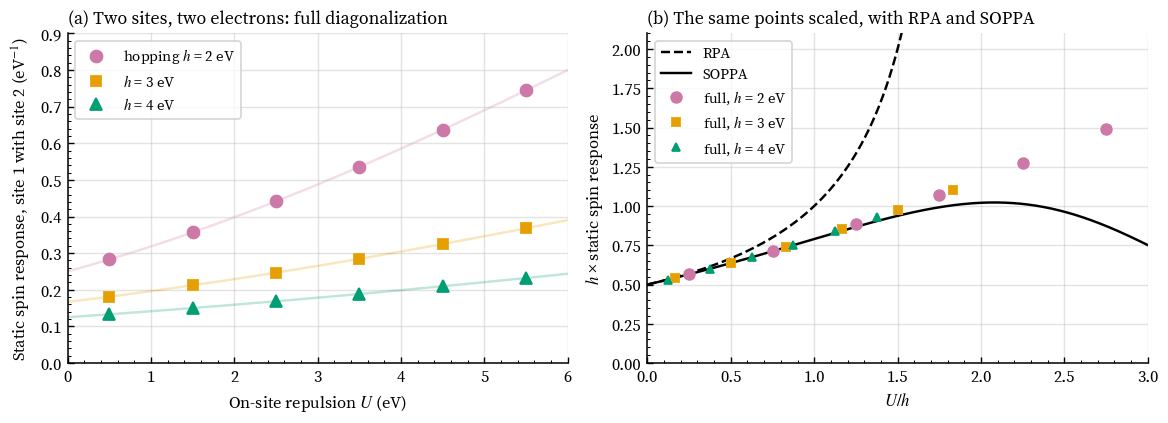

**Marit:** The pink circles in (a) show local moments forming. Repulsion keeps the two electrons on separate sites, so each site carries more spin for a field to act on.

**Tadesse:** I see a shrinking gap between the singlet ground state and the triplet. The field mixes in the triplet more easily as $U$ grows.

**Marit:** Both would make the curve rise. How could it tell us which?

**Tadesse:** By how far it rises. With two sites and two electrons, a field on one site's spin connects the ground state to just one triplet. The static response is then

$$R=\frac{2p}{\Delta},$$

where $p$ is the probability that site 1 holds exactly one electron, and $\Delta$ is the singlet–triplet gap.

**Marit:** Without repulsion the electrons are independent, so $p=\tfrac12$. Repulsion can push it towards 1, but no further. My moments can double the response at most.

**Tadesse:** Now compare the last pink circle with the left end of its line.

**Marit:** That's a factor of three. So the gap must have shrunk. By how much?

**Tadesse:** At $U=0$ it is $2h$, which is 4 eV for pink. If $p$ had stayed at $\tfrac12$, the gap would have taken the whole factor: $4/3\approx1.3$ eV. If $p$ had reached 1, the gap would have taken only a factor of 1.5: $4/1.5\approx2.7$ eV. The true gap lies between.

**Marit:** So about 2 eV, from a plot with no energy levels in it. And my moments may still have done part of the work.

**Tadesse:** They did, since repulsion does raise $p$. The rise alone just can't give their share.

**Marit:** Would the green triangles have settled it?

**Tadesse:** Put the last one against its own starting point, and remember your limit of two.

**Marit:** Ah. With only those, we'd still be arguing. In (b), then, the place to look is where the fully diagonalized points pass 1.00, twice their common start. Beyond that $U/h$, moments alone can't explain any of them.